\textbf{Question.} I fluorinate a model amorphous HfO$_2$ film with HF at $250\,^\circ$C, with the water partial pressure held at $0.1$ Pa and HF at $0.5$ Pa. Suppose I crystallise the film to monoclinic HfO$_2$, which lowers its free energy by an assumed $g=20$ kJ per mole of Hf. Which way does the threshold HF pressure move, and by how much? What if, changing one thing at a time, $g$ were twice as large, the temperature were $300\,^\circ$C with the same $g$, or the water pressure were four times as large?

\textbf{Answer.} Crystallisation raises the threshold. I take the threshold to be the HF pressure at which the reaction free energy vanishes for
\begin{equation}
\mathrm{HfO_2(s)+4\,HF(g)\rightarrow HfF_4(s)+2\,H_2O(g)} .
\end{equation}
The gases are ideal, and both solids are treated as pure bulk phases of unit activity.

\textbf{Signs first.} Crystallisation stabilises the reactant and leaves the fluoride unchanged, so the reaction becomes less favourable by $g$. A higher HF pressure must make up the difference, and four HF molecules share it.
\begin{itemize}
\item Doubling $g$ doubles the shift in the logarithm of the threshold, so the ratio of the two thresholds is squared.
\item Heating at fixed $g$ makes $g/RT$ smaller, so the ratio moves towards 1.
\item Extra water opposes both reactions equally. Both thresholds rise and their ratio stays put.
\end{itemize}

\textbf{Now the calculation.} Let $\Delta G^\circ$ be the standard reaction free energy per mole of Hf, with standard pressure $p^\circ=100000$ Pa. At threshold,
\begin{equation}
0=\Delta G^\circ+RT\left[2\ln\frac{p_{\mathrm{H_2O}}}{p^\circ}-4\ln\frac{p_{\mathrm{HF}}}{p^\circ}\right],
\end{equation}
which gives
\begin{equation}
p_{\mathrm{HF}}=p^\circ\left(\frac{p_{\mathrm{H_2O}}}{p^\circ}\right)^{1/2}\exp\left(\frac{\Delta G^\circ}{4RT}\right).
\end{equation}
Going from amorphous (a) to monoclinic (m) replaces $\Delta G^\circ_{\mathrm a}$ by $\Delta G^\circ_{\mathrm a}+g$. At equal temperature and water pressure,
\begin{equation}
r\equiv\frac{p_{\mathrm m}}{p_{\mathrm a}}=\exp\left(\frac{g}{4RT}\right).
\end{equation}
For an oxide MO$_{z/2}$ that forms MF$_z$, the same steps give $\exp[g/(zRT)]$.

The ratios for your cases are:
\begin{center}
\begin{tabular}{lc}
Case & $p_{\mathrm m}/p_{\mathrm a}$ \\ \hline
Original conditions & $3.16$ \\
$g$ doubled & $9.96$ \\
$300\,^\circ$C, same $g$ & $2.86$ \\
Water pressure $\times 4$ & $3.16$
\end{tabular}
\end{center}

The individual thresholds also need $\Delta G^\circ_{\mathrm a}$. With an assumed value of $-100$ kJ/mol at $250\,^\circ$C, the model gives $p_{\mathrm a}=0.319$ Pa and $p_{\mathrm m}=1.01$ Pa. Your HF pressure of $0.5$ Pa lies between them, so fluorination is thermodynamically favoured for the amorphous film and not for the monoclinic one.

Four times the water pressure doubles both thresholds, to $0.638$ Pa and $2.01$ Pa. Your HF pressure is then below both, and neither film is favoured to fluorinate, although the ratio has not changed.

The monoclinic threshold lies above the amorphous one by the same factor at every water pressure, as the plot shows for $250\,^\circ$C, $g=20$ kJ/mol and $\Delta G^\circ_{\mathrm a}=-100$ kJ/mol. Your HF pressure of $0.5$ Pa favours fluorination wherever its horizontal line runs above a film's threshold. Between the two crossings, only the amorphous film is favoured to fluorinate.

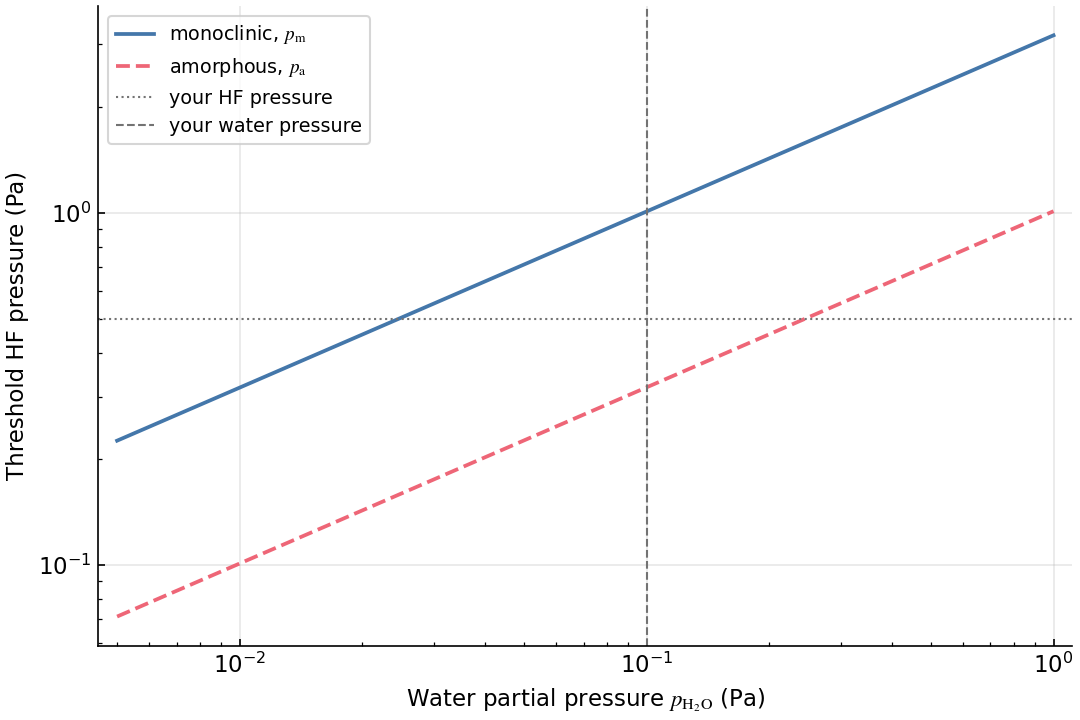

You can also undo the crystallisation shift with water. Since the threshold varies as $p_{\mathrm{H_2O}}^{1/2}$, bringing $p_{\mathrm m}$ down to the original $p_{\mathrm a}$ requires dividing the water pressure by
\begin{equation}
r^2=\exp\left(\frac{g}{2RT}\right)=9.96,
\end{equation}
that is, lowering it to $0.0100$ Pa.